# Streaking relation and its sideband limit

An XUV pulse ionises an atom while a slower laser field is present. If the XUV pulse is short compared with the laser cycle, the laser shifts the electron's momentum by an amount set by the emission time. If it is long, the spectrum splits into lines spaced by the laser photon energy. Both results follow from one amplitude.

## Conventions and premises

SI units are used, with $e>0$ and electron charge $-e$. The electron mass is $m$. The laser field is $\mathbf E(t)=-\dot{\mathbf A}(t)$, and $\mathbf A$ vanishes after the pulse. Atomic units are recovered by setting $e=m=\hbar=1$.

1. One electron moves nonrelativistically around a fixed nucleus. Its initial state $\phi$ has energy $-I_p$.
2. Both fields depend on time alone (dipole approximation) and are polarised along $z$.
3. The XUV field acts once (first-order perturbation theory), and the part of it that can supply the energy $\hbar\Omega$ is kept.
4. The laser does not change $\phi$, and the nuclear potential does not act on the freed electron.
5. Electrons are detected along $+z$. The bound–free dipole element is a nonzero constant $D$ over the momenta that contribute.

The quantity calculated is $|a(p)|^2$, the probability per unit volume of momentum space, viewed as a function of the final energy $W=p^2/2m$.

## Step 1: the electron in the laser field

Newton's equation for the kinetic momentum $\mathbf k$ is

$$\dot{\mathbf k}=-e\mathbf E=e\dot{\mathbf A}.$$

Hence $\mathbf k-e\mathbf A$ is conserved. After the pulse $\mathbf A=0$, so the conserved quantity is the detected momentum $\mathbf p$:

$$\mathbf k(t)=\mathbf p+e\mathbf A(t).$$

The quantum counterpart is the Volkov state

$$\psi_{\mathbf p}(\mathbf r,t)=\frac{1}{(2\pi\hbar)^{3/2}}\exp\left\{\frac{i}{\hbar}\left[\mathbf k(t)\cdot\mathbf r-\int_0^t\frac{k(t')^2}{2m}dt'\right]\right\}.$$

To verify it, differentiate with respect to time:

$$i\hbar\,\partial_t\psi_{\mathbf p}=\left[-e\dot{\mathbf A}\cdot\mathbf r+\frac{k^2}{2m}\right]\psi_{\mathbf p}=\left[e\mathbf E\cdot\mathbf r-\frac{\hbar^2\nabla^2}{2m}\right]\psi_{\mathbf p}.$$

This is the Schrödinger equation of a free charge $-e$ in the laser field, in the length gauge.

## Step 2: the ionisation amplitude

Write the XUV field as

$$E_X(t)=\tfrac12\left[F(t)e^{-i\Omega t}+F^*(t)e^{i\Omega t}\right].$$

Its interaction energy is $ezE_X$. The initial state evolves as $\phi\,e^{iI_pt/\hbar}$. First-order perturbation theory, with $\psi_{\mathbf p}$ as final state, gives

$$a(p)=-\frac{i}{\hbar}\int dt\,\langle\psi_{\mathbf p}(t)|ezE_X(t)|\phi\rangle e^{iI_pt/\hbar}.$$

The bra contributes the complex conjugate of the Volkov phase. Keeping the $e^{-i\Omega t}$ part and taking out $D$,

$$a(p)=-\frac{iD}{2\hbar}\int dt\,F(t)\,e^{iS(t)},$$

$$S(t)=\frac1\hbar\left[\int_0^t\frac{(p+eA(t'))^2}{2m}dt'-W_0t\right],\qquad W_0=\hbar\Omega-I_p.$$

Here $W_0$ is the electron energy at emission, and $p_0=\sqrt{2mW_0}$ is the corresponding momentum.

## Step 3: a short XUV pulse

Let the XUV pulse be centred at $t_0$, and set $\tau=t-t_0$. Take a Gaussian with a linear chirp:

$$F=F_0\exp\left(-\frac{\tau^2}{4\sigma^2}-\frac{i\beta\tau^2}{2}\right).$$

The intensity $|F|^2$ has standard deviation $\sigma$ in time. The total phase is $-\Omega t-\beta\tau^2/2$, so the instantaneous frequency is $\Omega+\beta\tau$.

The short-pulse premise is that $S$ may be expanded to second order over the pulse. With $k=p+eA(t_0)$,

$$S\simeq S(t_0)+S_1\tau+\tfrac12S_2\tau^2,$$

$$S_1=\frac1\hbar\left(\frac{k^2}{2m}-W_0\right),\qquad S_2=\frac{ek\dot A(t_0)}{m\hbar}.$$

A further premise is that the line is narrow enough to replace $k$ by $p_0$ in $S_2$, which then becomes the constant

$$s=\frac{ep_0\dot A(t_0)}{m\hbar}.$$

The time integral is now Gaussian. With $q=1/(4\sigma^2)-i(s-\beta)/2$,

$$\int_{-\infty}^{\infty}e^{-q\tau^2+iS_1\tau}d\tau=\sqrt{\frac{\pi}{q}}\,e^{-S_1^2/4q}.$$

Its squared modulus is proportional to $\exp[-\tfrac12S_1^2\,\mathrm{Re}(1/q)]$. Since

$$\mathrm{Re}\frac1q=\frac{\mathrm{Re}\,q}{|q|^2}=\frac{4\sigma^2}{1+4\sigma^4(\beta-s)^2},$$

the spectrum is

$$|a|^2\propto\exp\left(-\frac{S_1^2}{2\sigma_\nu^2}\right),\qquad \sigma_\nu^2=\frac1{4\sigma^2}+\sigma^2(\beta-s)^2.$$

### The streaking relation

The maximum lies at $S_1=0$, that is, at $k=p_0$. The detected momentum is therefore

$$p=p_0-eA(t_0).$$

For a general emission direction, the conservation law of Step 1 gives the vector form $\mathbf p=\mathbf p_0-e\mathbf A(t_0)$. Squaring it and dividing by $2m$ gives the energy shift

$$\boxed{\Delta W=W-W_0=-\frac{e}{m}\mathbf p_0\cdot\mathbf A(t_0)+\frac{e^2A(t_0)^2}{2m}}$$

The minus sign belongs to the negative charge of the electron and to the convention $\mathbf E=-\dot{\mathbf A}$.

### The width

The energy at emission, $K=k^2/2m$, has standard deviation $\hbar\sigma_\nu$. The detected energy is $W=(k-eA)^2/2m$, so $dW/dK=p/k$. To first order in the width, the detected standard deviation is $(p/p_0)\hbar\sigma_\nu$. At a zero of $A$ the factor is one, and

$$\boxed{\sigma_W^2=\left(\frac{\hbar}{2\sigma}\right)^2+\sigma^2(\hbar\beta-\hbar s)^2,\qquad \hbar s=\frac{ep_0}{m}\dot A(t_0)}$$

The first term is the bandwidth of an unchirped pulse. The second is a time-to-energy map. An electron emitted at $\tau$ starts with an extra energy $\hbar\beta\tau$ from the chirp, and the laser changes its energy by $-\hbar s\tau$.

### Reading out duration and chirp

Let $s>0$ denote the value at a rising zero of $A$. At a falling zero with the same slope magnitude, $s$ changes sign. Call the widths at these zeros $\sigma_\uparrow$ and $\sigma_\downarrow$, and the width without the laser $\sigma_f$. Then

$$\sigma_{\uparrow,\downarrow}^2=\left(\frac{\hbar}{2\sigma}\right)^2+\sigma^2(\hbar\beta\mp\hbar s)^2,\qquad \sigma_f^2=\left(\frac{\hbar}{2\sigma}\right)^2+\sigma^2(\hbar\beta)^2.$$

In the sum of the two laser-on variances the cross terms cancel. In their difference the cross terms alone remain. Therefore

$$\sigma^2=\frac{\sigma_\uparrow^2+\sigma_\downarrow^2-2\sigma_f^2}{2(\hbar s)^2},\qquad \hbar\beta=\frac{\sigma_\downarrow^2-\sigma_\uparrow^2}{4\sigma^2\hbar s}.$$

Three widths and the known slope $\dot A$ thus determine the duration and the signed chirp within this Gaussian model.

## Step 4: a long XUV pulse

Now let the XUV pulse cover many laser cycles. The laser amplitude is taken as constant over the XUV pulse:

$$A(t)=A_0\sin\omega t,\qquad A_0>0.$$

The kinetic-energy integral in $S$ is elementary:

$$\int_0^t\frac{(p+eA)^2}{2m}dt'=\frac{p^2t}{2m}+\frac{epA_0}{m\omega}(1-\cos\omega t)+U_p\left(t-\frac{\sin2\omega t}{2\omega}\right),$$

with $U_p=e^2A_0^2/4m$. Define

$$u=\frac{epA_0}{m\hbar\omega},\qquad v=\frac{U_p}{2\hbar\omega}.$$

Apart from a constant phase,

$$e^{iS}=e^{i(W+U_p-W_0)t/\hbar}\,e^{-iu\cos\omega t}\,e^{-iv\sin2\omega t}.$$

The generating function of the Bessel functions is $e^{(x/2)(\zeta-1/\zeta)}=\sum_nJ_n(x)\zeta^n$. Setting $\zeta=-ie^{-i\theta}$ in one case and $\zeta=e^{-2i\theta}$ in the other gives

$$e^{-iu\cos\theta}=\sum_n(-i)^nJ_n(u)e^{-in\theta},\qquad e^{-iv\sin2\theta}=\sum_lJ_l(v)e^{-2il\theta}.$$

The coefficient of $e^{-in\theta}$ in their product is

$$B_n(u,v)=\sum_l(-i)^{n-2l}J_{n-2l}(u)J_l(v).$$

With $\tilde F(\nu)=\int F(t)e^{i\nu t}dt$, the amplitude becomes

$$a(p)=-\frac{iD}{2\hbar}\sum_nB_n(u,v)\,\tilde F\left(\frac{W-W_n}{\hbar}\right),$$

up to the constant phase already dropped, where

$$W_n=\hbar\Omega-I_p-U_p+n\hbar\omega.$$

Each $n$ gives a line. Positive $n$ means a net absorption of $n$ laser photons, and negative $n$ a net emission.

For an unchirped Gaussian pulse, $\tilde F(\nu)\propto e^{-\sigma^2\nu^2}$. At the centre of one line, the envelope factor of its neighbour is $e^{-\sigma^2\omega^2}$. For $\sigma\omega\gg1$ the lines separate, and the height of line $n$ relative to the laser-free line is $|B_n(u_n,v)|^2$. Here $u_n$ is $u$ evaluated at $p_n=\sqrt{2mW_n}$.

### The Bessel-function limit

The coefficient can also be written as

$$B_n=\frac1{2\pi}\int_0^{2\pi}e^{in\theta-iu\cos\theta-iv\sin2\theta}d\theta.$$

Because $|e^{-iv\sin2\theta}-1|\le v$, it follows that $|B_n(u,v)-(-i)^nJ_n(u)|\le v$.

Let $u_0$ be $u$ at $p=p_0$. The identity $J_n'=(J_{n-1}-J_{n+1})/2$ and $|J_n|\le1$ give $|J_n'|\le1$. Combining the two bounds,

$$\big||B_n(u_n,v)|-|J_n(u_0)|\big|\le v+|u_n-u_0|.$$

When the right-hand side is small compared with $|J_n(u_0)|$, the relative line heights are

$$\boxed{|B_n|^2\simeq J_n^2(u_0),\qquad u_0=\frac{e\,\mathbf p_0\cdot\mathbf A_0}{m\hbar\omega}}$$

In atomic units the argument is $\mathbf p_0\cdot\mathbf A_0/\omega$.

### Link between the two regimes

Differentiate $e^{-iu_0\cos\theta}$ with respect to $\theta$ and apply Parseval's theorem:

$$\sum_nn^2J_n^2(u_0)=\frac1{2\pi}\int_0^{2\pi}u_0^2\sin^2\theta\,d\theta=\frac{u_0^2}{2}.$$

Multiplication by $(\hbar\omega)^2$ gives $(ep_0A_0/m)^2/2$. This is also the cycle average of the square of the linear streaking shift $-(ep_0A_0/m)\sin\omega t$. The sidebands therefore carry the same mean square energy shift as uniformly distributed classical emission times. Interference between emissions in successive cycles places it on discrete lines.

## Numerical illustration: hydrogen 1s

The XUV photon energy is 90 eV and the laser wavelength is 750 nm. For a fixed nucleus, the 1s state has $I_p$ equal to the Rydberg energy, 13.61 eV. This gives

- $W_0=$ 76.39 eV,
- $p_0/m=$ 5.18 × 10⁶ m/s,
- $\hbar\omega=$ 1.653 eV, with a laser period of 2.50 fs.

**Short pulse.** Take a peak laser field $\omega A_0=$ 8 V/nm, an XUV duration $\sigma=$ 0.08 fs and a chirp $\hbar\beta=$ 20 eV/fs. The linear shift amplitude $ep_0A_0/m$ is 16.5 eV, and the quadratic term $e^2A_0^2/2m$ is 0.892 eV at a crest. The line centre moves by

- −15.6 eV for emission at $A=+A_0$,
- 17.4 eV for emission at $A=-A_0$.

At a rising zero of $A$, the streaking slope is $\hbar s=$ 41.5 eV/fs. The standard deviations are

| Condition | $\sigma_W$ (eV) |
|---|---|
| no laser | 4.41 |
| rising zero | 4.46 |
| falling zero | 6.41 |

The width at the rising zero can be checked against the amplitude of Step 2 with the complete phase $S$. Evaluate $|a|^2$ at $W_0\pm\sigma_\uparrow$, take the geometric mean, and divide by the value at $W_0$. A Gaussian of width $\sigma_\uparrow$ gives $e^{-1/2}=$ 0.607, whatever small offset its centre has. The numerical integral gives 0.599.

Step 3 gives the widths at the two zeros of $A$, plotted here against the peak laser field for fixed $W_0=$ 76.39 eV, $\sigma=$ 0.08 fs and $\hbar\beta=$ 20 eV/fs. At the falling zero the line broadens steadily, whereas at the rising zero it first narrows to the unchirped bandwidth $\hbar/2\sigma=$ 4.11 eV, reached at 3.86 V/nm, where $s=\beta$. Beyond this minimum it broadens again and crosses the laser-free width just below 8 V/nm, which is why the first two widths in the table are so close.

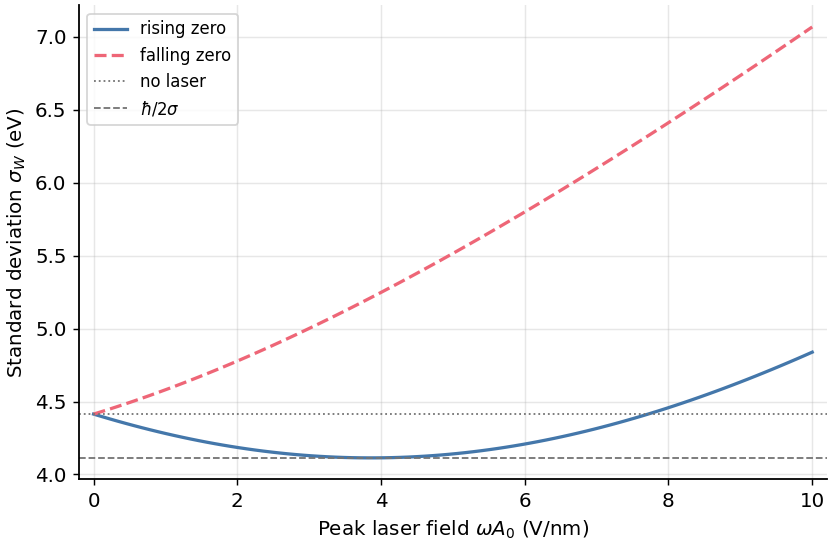

**Long pulse.** Take a peak laser field of 0.8 V/nm and an unchirped XUV pulse with $\sigma=$ 5 fs. Then $\sigma\omega=$ 12.6, $u_0=$ 0.999 and $v=$ 0.00135. Each line has a standard deviation $\hbar/2\sigma=$ 0.0658 eV. With $v$ set to zero in $B_n(u_n,v)$, the approximate heights relative to the laser-free line are $J_n^2(u_n)$. Replacing $u_n$ by $u_0$ as well gives $J_n^2(u_0)$:

| $n$ | $W_n$ (eV) | $J_n^2(u_n)$ | $J_n^2(u_0)$ |
|---|---|---|---|
| −2 | 73.08 | 0.0121 | 0.0131 |
| −1 | 74.74 | 0.190 | 0.193 |
| 0 | 76.39 | 0.586 | 0.586 |
| 1 | 78.04 | 0.196 | 0.193 |
| 2 | 79.70 | 0.0142 | 0.0131 |

The slight asymmetry in the third column comes from the different final momenta $p_n$. It is absent from the fourth column, where all lines share $p_0$.